## Appendix: Darken equations with unequal partial molar volumes

**Conventions.** A binary crystal of A and B diffuses along $x$ at constant temperature $T$ and pressure. Its cross-section is constant, so changes of volume appear along $x$. $C_i$ is the amount of component $i$ per volume, $N_i$ its mole fraction among the atoms, $V_i$ its partial molar volume and $V_m$ the volume per mole of atoms, so that $C_i=N_i/V_m$. Vacancies are not counted as atoms, and the local composition fixes their number. Both $V_i$ are positive. Fluxes $J_i$ are measured relative to the lattice, fluxes $\tilde J_i$ relative to the volume frame, in which

$$V_A\tilde J_A+V_B\tilde J_B=0 .$$

The velocity $v$ is that of the lattice relative to the volume frame. Inert markers are taken to move with the lattice.

### Problem 1. Concentration and mole fraction

Show that $V_A\,dC_A+V_B\,dC_B=0$, and find $dC_B/dN_B$, when the $V_i$ may depend on composition.

**Solution.** Volume is a homogeneous function of first degree in the amounts $n_A$ and $n_B$. Euler's theorem gives $V=n_AV_A+n_BV_B$, and the Gibbs–Duhem relation for volume is $n_A\,dV_A+n_B\,dV_B=0$. Division by $V$ turns these into

$$C_AV_A+C_BV_B=1,\qquad C_A\,dV_A+C_B\,dV_B=0 .$$

Differentiating the first and subtracting the second leaves

$$V_A\,dC_A+V_B\,dC_B=0 .$$

Per mole of atoms, $V_m=N_AV_A+N_BV_B$. With $dN_A=-dN_B$ and the Gibbs–Duhem relation, $dV_m/dN_B=V_B-V_A$. Hence

$$\frac{dC_B}{dN_B}=\frac{V_m-N_B(V_B-V_A)}{V_m^2}=\frac{V_A}{V_m^2},$$

because the numerator equals $(N_A+N_B)V_A$. Exchanging the labels gives $dC_A/dN_A=V_B/V_m^2$.

### Problem 2. Lattice velocity and interdiffusion coefficient

The intrinsic coefficients are defined by $J_i=-D_i\,\partial C_i/\partial x$. Find $v$ and the coefficient $D$ in $\tilde J_i=-D\,\partial C_i/\partial x$. State when $v$ is also the marker velocity in the laboratory.

**Solution.** The change of frame is $\tilde J_i=J_i+C_iv$. Inserting it into the condition of zero volume flux and using $C_AV_A+C_BV_B=1$ gives

$$v=-(V_AJ_A+V_BJ_B)=V_AD_A\frac{\partial C_A}{\partial x}+V_BD_B\frac{\partial C_B}{\partial x}.$$

By Problem 1, $V_A\,\partial C_A/\partial x=-V_B\,\partial C_B/\partial x$, so

$$v=V_B(D_B-D_A)\frac{\partial C_B}{\partial x}.$$

The flux of B in the volume frame is then

$$\tilde J_B=-\left[D_B(1-C_BV_B)+C_BV_BD_A\right]\frac{\partial C_B}{\partial x},$$

and since $1-C_BV_B=C_AV_A$,

$$D=C_AV_AD_B+C_BV_BD_A .$$

The same $D$ serves for A, because $\tilde J_A=-(V_B/V_A)\tilde J_B$ and $\partial C_B/\partial x=-(V_A/V_B)\,\partial C_A/\partial x$.

Let $J_i^{\rm lab}$ be the laboratory fluxes, with $\partial C_i/\partial t=-\partial J_i^{\rm lab}/\partial x$. If the $V_i$ are constant throughout the couple, multiplying by $V_i$ and summing gives

$$\frac{\partial}{\partial x}\left(V_AJ_A^{\rm lab}+V_BJ_B^{\rm lab}\right)=0 .$$

If one end of the couple is at rest and free of flux, the volume flux vanishes everywhere. The volume frame is then at rest in the laboratory, and $v$ is the marker velocity there.

### Problem 3. Tracer coefficients

Assume that each component is driven by the gradient of its own chemical potential $\mu_i$, with a mobility fixed by its tracer coefficient $D_i^*$:

$$J_i=-\frac{C_iD_i^*}{RT}\frac{\partial\mu_i}{\partial x}.$$

Cross terms and correlation corrections are thereby set aside. Express $D_A$, $D_B$, $D$ and $v$ through the tracer coefficients.

**Solution.** With activities $a_i$, $d\mu_i=RT\,d\ln a_i$. The Gibbs–Duhem relation $N_A\,d\ln a_A+N_B\,d\ln a_B=0$, together with $dN_A=-dN_B$, gives both components the same thermodynamic factor:

$$\Phi=\frac{d\ln a_B}{d\ln N_B}=\frac{d\ln a_A}{d\ln N_A}.$$

Since $C_B=N_B/V_m$, the flux of B is

$$J_B=-\frac{D_B^*\Phi}{V_m}\frac{\partial N_B}{\partial x}=-D_B^*\Phi\,\frac{V_m}{V_A}\frac{\partial C_B}{\partial x},$$

where the last step uses Problem 1. Comparison with the definition of $D_B$, and exchange of labels, give

$$D_B=D_B^*\frac{V_m}{V_A}\Phi,\qquad D_A=D_A^*\frac{V_m}{V_B}\Phi .$$

The volume of the *other* component stands in each denominator. Insertion into the result of Problem 2, with $C_iV_m=N_i$, cancels every volume:

$$D=(N_AD_B^*+N_BD_A^*)\,\Phi .$$

In the velocity the volumes remain:

$$v=\frac{\Phi}{V_m}\left(V_BD_B^*-V_AD_A^*\right)\frac{\partial N_B}{\partial x}.$$

For $\Phi>0$ the direction of the markers is thus decided by the products $V_iD_i^*$.

### Problem 4. Partial volumes in a model of β NiAl

From here on A is Ni and B is Al. The model crystal has one Ni site and one Al site per cubic cell. Two defect types are assumed, one for each side of stoichiometry:

- Ni-rich: a fraction $y$ of the Al sites holds Ni, and every site is filled. The cell volume is $a_0^3(1-\alpha y)$.
- Al-rich: a fraction $c$ of the Ni sites is vacant, and every Al site holds Al. The cell volume is $a_0^3(1-\beta c)$.

Here $a_0$ is the cell edge at stoichiometry, and $\alpha$ and $\beta$ are assumed constants between 0 and 1. Find the partial molar volumes, with $\Omega=N_{\rm Av}a_0^3$ and $N_{\rm Av}$ the Avogadro constant.

**Solution.** On the Ni-rich side the amount of cells is $M=(n_{\rm Ni}+n_{\rm Al})/2$. From $n_{\rm Al}=M(1-y)$ and $n_{\rm Ni}=M(1+y)$ it follows that $My=(n_{\rm Ni}-n_{\rm Al})/2$. The volume is

$$V=\Omega M(1-\alpha y)=\frac{\Omega}{2}\left[(1-\alpha)n_{\rm Ni}+(1+\alpha)n_{\rm Al}\right],$$

so that

$$V_{\rm Ni}=\frac{1-\alpha}{2}\,\Omega,\qquad V_{\rm Al}=\frac{1+\alpha}{2}\,\Omega .$$

On the Al-rich side $M=n_{\rm Al}$ and $Mc=n_{\rm Al}-n_{\rm Ni}$. Then

$$V=\Omega\left[\beta n_{\rm Ni}+(1-\beta)n_{\rm Al}\right],\qquad V_{\rm Ni}=\beta\,\Omega,\qquad V_{\rm Al}=(1-\beta)\,\Omega .$$

An added Al atom brings a new cell with it, whereas an added Ni atom fills a vacancy and contributes only the relaxation $\beta\Omega$ per mole. The partial volumes are constant on each side, so the last result of Problem 2 holds for a couple that lies wholly on one side.

### Problem 5. Thermodynamic factor of the model

The defects are assumed to be randomly distributed and not to interact. Per mole of cells, with $z=y$ or $z=c$, the Gibbs energy is

$$g(z)=g_0+\varepsilon z+RT\left[z\ln z+(1-z)\ln(1-z)\right],$$

where the constant $\varepsilon$ may differ between the sides. Find $\Phi$ on each side.

**Solution.** Let $G$ be the Gibbs energy per mole of atoms. From $\mu_{\rm Al}=G+N_{\rm Ni}\,dG/dN_{\rm Al}$ follows $d\mu_{\rm Al}/dN_{\rm Al}=N_{\rm Ni}\,d^2G/dN_{\rm Al}^2$, hence

$$\Phi=\frac{N_{\rm Ni}N_{\rm Al}}{RT}\frac{d^2G}{dN_{\rm Al}^2},\qquad g''(z)=\frac{RT}{z(1-z)}.$$

*Ni-rich.* Here $G=g(y)/2$ and $y=1-2N_{\rm Al}$, so $d^2G/dN_{\rm Al}^2=2g''(y)$. With $1-y=2N_{\rm Al}$ and $y=N_{\rm Ni}-N_{\rm Al}$,

$$\Phi=\frac{N_{\rm Ni}}{N_{\rm Ni}-N_{\rm Al}}.$$

*Al-rich.* Here $G=N_{\rm Al}\,g(c)$ and $c=2-1/N_{\rm Al}$, so $dc/dN_{\rm Al}=1/N_{\rm Al}^2$. The terms in $g'$ cancel in the second derivative, which leaves $d^2G/dN_{\rm Al}^2=g''(c)/N_{\rm Al}^3$. With $1-c=N_{\rm Ni}/N_{\rm Al}$ and $cN_{\rm Al}=N_{\rm Al}-N_{\rm Ni}$,

$$\Phi=\frac{1}{N_{\rm Al}-N_{\rm Ni}}.$$

Both factors are positive, and $\varepsilon$ has dropped out.

### Problem 6. The two sides of stoichiometry

Two separate couples of the model crystal are considered, one on each side. At the planes of interest $N_{\rm Al}$ is 0.48 and 0.52, and in both $\partial N_{\rm Al}/\partial x$ = 1000 m⁻¹. The assumed parameters are $a_0$ = 0.29 nm, $\alpha$ = 0.1 and $\beta$ = 0.2. The same tracer coefficients are assumed on both sides: $D_{\rm Ni}^*$ = 2 × 10⁻¹⁵ m²/s and $D_{\rm Al}^*$ = 10⁻¹⁵ m²/s. Find the intrinsic coefficients, $D$ and $v$, and explain the signs of $v$.

**Solution.** Problems 4 and 5 supply the volumes and $\Phi$, and Problem 3 supplies the rest.

| Quantity | Ni-rich | Al-rich |
|---|---|---|
| $V_{\rm Ni}$ (cm³/mol) | 6.61 | 2.94 |
| $V_{\rm Al}$ (cm³/mol) | 8.08 | 11.7 |
| $V_m$ (cm³/mol) | 7.31 | 7.52 |
| $\Phi$ | 13.0 | 25.0 |
| Intrinsic $D_{\rm Ni}$ (m²/s) | 2.35 × 10⁻¹⁴ | 3.20 × 10⁻¹⁴ |
| Intrinsic $D_{\rm Al}$ (m²/s) | 1.44 × 10⁻¹⁴ | 6.40 × 10⁻¹⁴ |
| $D$ (m²/s) | 1.92 × 10⁻¹⁴ | 3.80 × 10⁻¹⁴ |
| $v$ (m/s) | −9.14 × 10⁻¹² | 1.95 × 10⁻¹¹ |

The interdiffusion coefficient is larger on the Al-rich side by a factor of 1.98. The thermodynamic factor contributes 1.92 to this ratio, and the changed weights $N_i$ contribute the remaining 1.03.

The markers move toward lower $N_{\rm Al}$ in the Ni-rich couple and toward higher $N_{\rm Al}$ in the Al-rich one, although the tracer coefficients are the same. For a positive gradient, $v$ is negative when $V_{\rm Ni}D_{\rm Ni}^*>V_{\rm Al}D_{\rm Al}^*$, which means

$$\frac{D_{\rm Ni}^*}{D_{\rm Al}^*}>\frac{1+\alpha}{1-\alpha}\ \text{(Ni-rich)},\qquad \frac{D_{\rm Ni}^*}{D_{\rm Al}^*}>\frac{1-\beta}{\beta}\ \text{(Al-rich)}.$$

The thresholds are 1.22 and 4.00, and the assumed ratio of 2.00 lies between them. Setting $V_{\rm Ni}=V_{\rm Al}$ in the velocity formula would give $v=\Phi(D_{\rm Al}^*-D_{\rm Ni}^*)\,\partial N_{\rm Al}/\partial x$. On the Al-rich side this is −2.50 × 10⁻¹¹ m/s, which has the wrong sign for the model crystal, while $D$ is unchanged because it contains no partial volume when written in tracer coefficients.

At what ratio of the tracer coefficients do the markers reverse on each side of stoichiometry? The plot shows $v$ against $D_{\rm Ni}^*/D_{\rm Al}^*$ at $N_{\rm Al}$ = 0.48 and 0.52, with $D_{\rm Al}^*$ = 10⁻¹⁵ m²/s, $\partial N_{\rm Al}/\partial x$ = 1000 m⁻¹, $a_0$ = 0.29 nm, $\alpha$ = 0.1 and $\beta$ = 0.2 held fixed, and adds the equal-volume formula for the Al-rich plane. The Ni-rich line crosses zero at 1.22 and the Al-rich line only at 4.00, so that between these ratios the markers move in opposite directions, while the equal-volume line is already negative there.

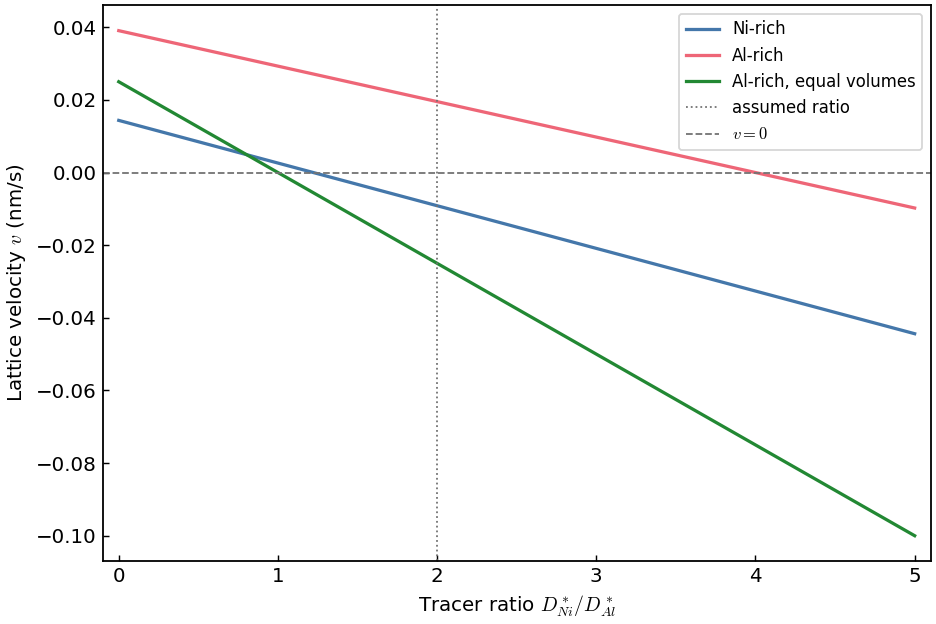

